## Response of the self-bias to a change in a ten-harmonic waveform

**Question.** An organic mask is trimmed in an O$_2$ discharge. The wafer electrode is driven through a blocking capacitor by

$$V(\theta)=A\sum_{k=1}^{N}(N+1-k)\cos k\theta,\qquad \theta=\omega t,\quad N=10,\quad A>0,$$

with peak-to-peak voltage $V_{pp}=$ 400 V. One condition is changed at a time, and $A$ is readjusted to keep $V_{pp}$ fixed. In which direction, and how far, does the self-bias $V_b$ move if

1. five harmonics are used, with the same amplitude rule for $N=5$;
2. twenty harmonics are used, with the rule for $N=20$;
3. the ten amplitudes are made equal;
4. every harmonic is advanced in phase by $\pi/2$, so that $\cos k\theta\to\cos(k\theta+\pi/2)$;
5. every harmonic is advanced in phase by $\pi$?

### Premises and the bound

Let $U_w$ and $U_g$ be the voltage drops from the plasma to the wafer electrode and to the grounded electrode. With no voltage across the plasma bulk, the wafer electrode has the potential $V+V_b=U_g-U_w$ relative to ground. Floating drops are neglected: each sheath voltage falls to zero when the other is at its maximum. The reactor is symmetric in the sense that the two maxima are equal. The highest and lowest electrode potentials are then opposite, $V_{\max}+V_b=-(V_{\min}+V_b)$, so

$$V_b=-\frac{V_{\max}+V_{\min}}{2}.$$

Since $V$ has zero mean, $V_b=\langle U_g\rangle-\langle U_w\rangle$. A negative bias means that the mean sheath voltage is larger at the wafer.

Write $V_{\max}=M$ and $V_{\min}=-m$. The function $P=1+V/m$ is nonnegative, has mean 1 and contains harmonics up to $N$. Its average over $N+1$ equally spaced phases equals its mean, because each harmonic $1\le k\le N$ sums to zero over these points. Place one point at the maximum of $P$. The other terms are nonnegative, so $1+M/m\le N+1$, or $M/m\le N$. The same argument for $-V$ gives $m/M\le N$. Hence

$$\frac{|V_b|}{V_{pp}}=\frac{|M-m|}{2(M+m)}\le\frac{N-1}{2(N+1)}.$$

The stated waveform reaches this bound. From

$$N+1+2\sum_{k=1}^{N}(N+1-k)\cos k\theta=\frac{\sin^2[(N+1)\theta/2]}{\sin^2(\theta/2)}$$

follow $M=AN(N+1)/2$ and $m=A(N+1)/2$, so $M/m=N$ and

$$V_b=-V_{pp}\left(\frac12-\frac1{N+1}\right).$$

Equality also fixes the shape. If $M/m=N$, $P$ vanishes at the $N$ other points. These are double zeros because $P\ge0$, and $2N$ zeros determine a trigonometric polynomial of degree $N$ up to a factor. Apart from a time shift and a change of sign, no other shape reaches the bound for $N>1$.

### Prediction by reasoning

**Changes 1 and 2.** The term $1/(N+1)$ grows when harmonics are removed, so the bias becomes less negative with five and more negative with twenty. Halving $N$ moves the bias by $(2N+1)/(N+2)$ times as much as doubling it. For $N=10$ this factor is $7/4$.

**Change 3.** Equal amplitudes are not the extremal shape, so $|V_b|$ falls. The sign stays negative: all cosines reach $+1$ together at $\theta=0$, but $\cos\theta$ and $\cos2\theta$ cannot both be $-1$, so $M>m$.

**Change 4.** Each cosine becomes $-\sin k\theta$. The waveform is odd in $\theta$, so $M=m$ and the bias vanishes.

**Change 5.** The waveform changes sign. The bias keeps its magnitude and becomes positive, so its shift is twice that of change 4.

### Calculation

The original waveform gives $V_b=$ −164 V. Changes 1 and 2 follow from the formula for $V_b$ with the new $N$.

For change 3, the sum of the ten cosines is

$$D(\theta)=\frac{\sin(21\theta/2)}{2\sin(\theta/2)}-\frac12 .$$

Its maximum is 10. On $0<\theta\le\pi$, it falls below $-1/2$ first for $2\pi/21<\theta<4\pi/21$. Setting $D'=0$ there gives

$$\tan\frac{21\theta}{2}=21\tan\frac{\theta}{2},$$

with the root $\theta=$ 0.428 rad and $D=$ −2.80. The next such interval begins at $2\pi/7$, and from there on $D\ge-\tfrac12-1/[2\sin(\pi/7)]=$ −1.65, which is higher. The value at the root is therefore the global minimum, and

$$\frac{V_b}{V_{pp}}=-\frac{10+D_{\min}}{2(10-D_{\min})}.$$

| Waveform | $V_b/V_{pp}$ | $V_b$ (V) | Shift of $V_b$ (V) |
|---|---:|---:|---:|
| Original, ten harmonics | −0.409 | −164 | 0 |
| 1. Five harmonics | −0.333 | −133 | 30.3 |
| 2. Twenty harmonics | −0.452 | −181 | −17.3 |
| 3. Equal amplitudes | −0.281 | −113 | 51.1 |
| 4. Phase advance $\pi/2$ | 0 | 0 | 164 |
| 5. Phase advance $\pi$ | 0.409 | 164 | 327 |

A positive shift lowers $\langle U_w\rangle-\langle U_g\rangle$ by the same amount. Equalising the ten amplitudes costs more bias than going down to five harmonics with the extremal amplitudes.

This comparison of changes 1 and 3 can be read from the waveforms, plotted with the original over half a period at fixed $V_{pp}=$ 400 V. The two extremal waveforms return to the same minimum again and again, whereas equal amplitudes give one deepest dip beside the peak. That dip lies below the minima of both other curves, and at fixed $V_{pp}$ a lower $V_{\min}$ means a less negative bias.

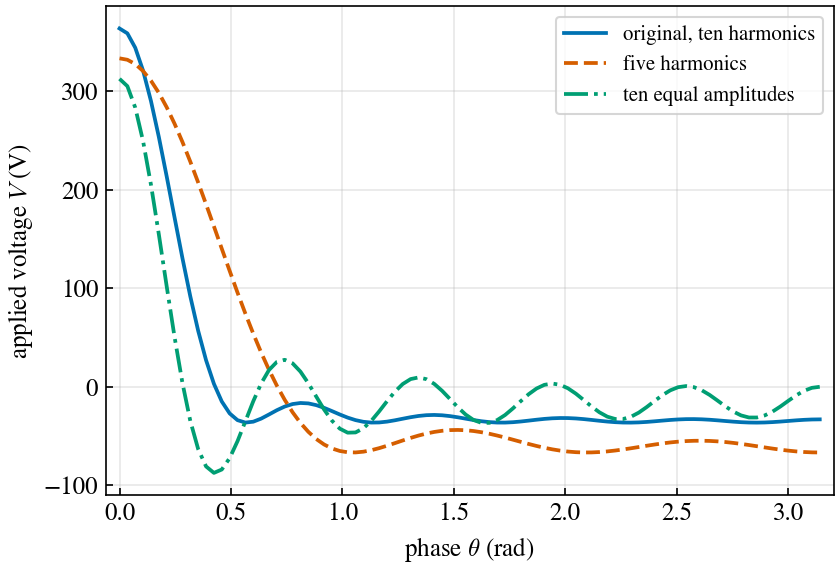

